**How long does a boron–interstitial cluster take to dissolve if it can recapture interstitials?**

I am modelling an anneal of implanted silicon at 850 °C. A cluster has a fixed boron content and holds $j$ self-interstitials, at most $N=4$. It emits or captures them one at a time and counts as dissolved on first reaching $j=0$. The model parameters, all assumed, are:

- interstitial diffusivity $D$ = 10⁻⁶ cm²/s
- capture radius $a$ = 0.5 nm for every size
- site density $n_0$ = 5 × 10²² cm⁻³
- binding free energies of the $j$th interstitial, $B_1,\dots,B_4$ = 2.7, 2.6, 2.5, 2.4 eV

What is the mean dissolution time from $j=3$ if the free interstitial concentration $C$ is held at zero, 10¹¹ cm⁻³ or 10¹² cm⁻³? Which $C$ doubles the time found without recapture?

---

**Answer**

Treat the size as a Markov chain with constant emission rates $e_j$ ($j\to j-1$) and capture rates $c_j$ ($j\to j+1$), with $c_N=0$.

**Rates.** Steady diffusion to an absorbing sphere has the profile $C(1-a/r)$, so the inward current is

$$c_j=c=4\pi aDC\qquad(j<N).$$

Define $B_j$ by the equilibrium population ratio $p_j/p_{j-1}=(C/n_0)\,e^{B_j/k_BT}$. Detailed balance, $e_jp_j=c\,p_{j-1}$, then gives

$$e_j=4\pi aDn_0\exp(-B_j/k_BT).$$

Here $k_BT$ = 0.09679 eV and $4\pi aD$ = 6.28 × 10⁻¹³ cm³/s, so $e_1,\dots,e_4$ = 0.0241, 0.0677, 0.190, 0.534 s⁻¹.

**Mean time.** Let $\tau_k$ be the mean time to dissolve from size $k$, with $\tau_0=0$. The cluster waits on average $1/(e_k+c_k)$, then shrinks or grows with probabilities proportional to the two rates:

$$\tau_k=\frac{1+e_k\tau_{k-1}+c_k\tau_{k+1}}{e_k+c_k}.$$

Introduce $d_k=\tau_k-\tau_{k-1}$, the mean time to first reach $k-1$ from $k$, including excursions to larger sizes. The equation becomes

$$d_k=\frac{1+c_kd_{k+1}}{e_k},\qquad d_N=\frac1{e_N}.$$

Substituting repeatedly up to size $N$ gives

$$d_k=\frac1{e_k}+\frac{c_k}{e_k}\frac1{e_{k+1}}+\frac{c_kc_{k+1}}{e_ke_{k+1}}\frac1{e_{k+2}}+\dots$$

Adding $d_1,\dots,d_s$ yields the time from the starting size $s$:

$$\boxed{\tau_s=\sum_{k=1}^{s}\sum_{j=k}^{N}\frac1{e_j}\prod_{i=k}^{j-1}\frac{c_i}{e_i}}$$

An empty product equals 1. The formula holds for single steps, constant rates and all $e_j>0$.

**Numbers.** Running the recursion down from $d_4=1/e_4$ = 1.87 s gives, for this model:

| $C$ (cm⁻³) | $c$ (s⁻¹) | $d_3$ (s) | $d_2$ (s) | $d_1$ (s) | $\tau_3$ (s) |
|---|---|---|---|---|---|
| 0 | 0 | 5.26 | 14.8 | 41.5 | **61.6** |
| 10¹¹ | 0.0628 | 5.88 | 20.2 | 94.3 | **120** |
| 10¹² | 0.628 | 11.4 | 121 | 3200 | **3330** |

At the highest concentration recapture lengthens the mean time by a factor of 54. Most of it lies in $d_1$: a cluster of size 1 emits before it captures with probability $e_1/(e_1+c)$ = 0.037, and otherwise has to work its way back from size 2.

**Doubling concentration.** For $s=3$ and $N=4$, collecting powers of $c$ gives

$$\tau_3=A_0+A_1c+A_2c^2+A_3c^3,$$

with

- $A_0=1/e_1+1/e_2+1/e_3$ = 61.6 s
- $A_1=1/(e_1e_2)+1/(e_2e_3)+1/(e_3e_4)$ = 701 s²
- $A_2=1/(e_1e_2e_3)+1/(e_2e_3e_4)$ = 3370 s³
- $A_3=1/(e_1e_2e_3e_4)$ = 6030 s⁴

All coefficients are positive, so $\tau_3=2A_0$ has a single positive root, $c$ = 0.0651 s⁻¹. The model cluster's mean dissolution time therefore doubles at $C=c/(4\pi aD)$ = **1.04 × 10¹¹ cm⁻³**.

How steeply does recapture slow the dissolution on either side of this concentration? The plot shows $\tau_3$ and its parts $d_1$, $d_2$ and $d_3$ against $C$ at 850 °C, with the model parameters held fixed. Well below the doubling concentration $\tau_3$ stays near $A_0$ = 61.6 s, while well above it $\tau_3$ approaches a $C^3$ law and lies almost entirely in $d_1$, since $d_2$ and $d_3$ grow only as $C^2$ and $C$.

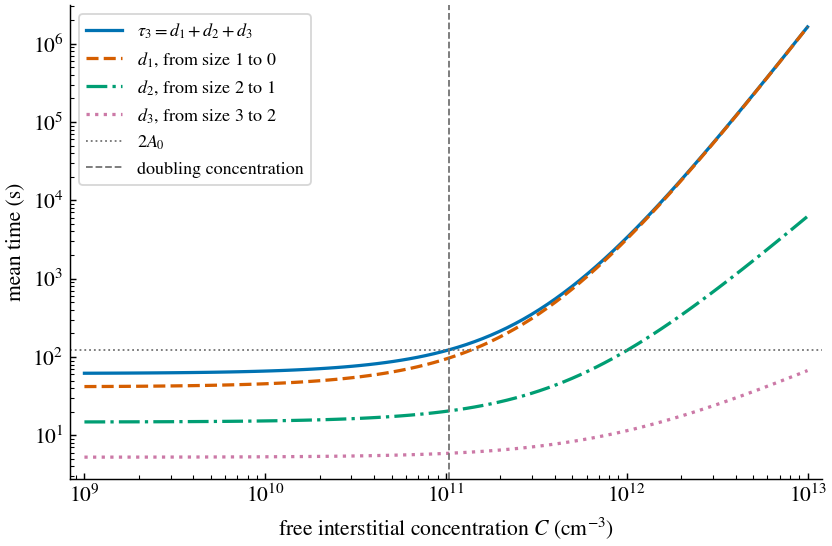

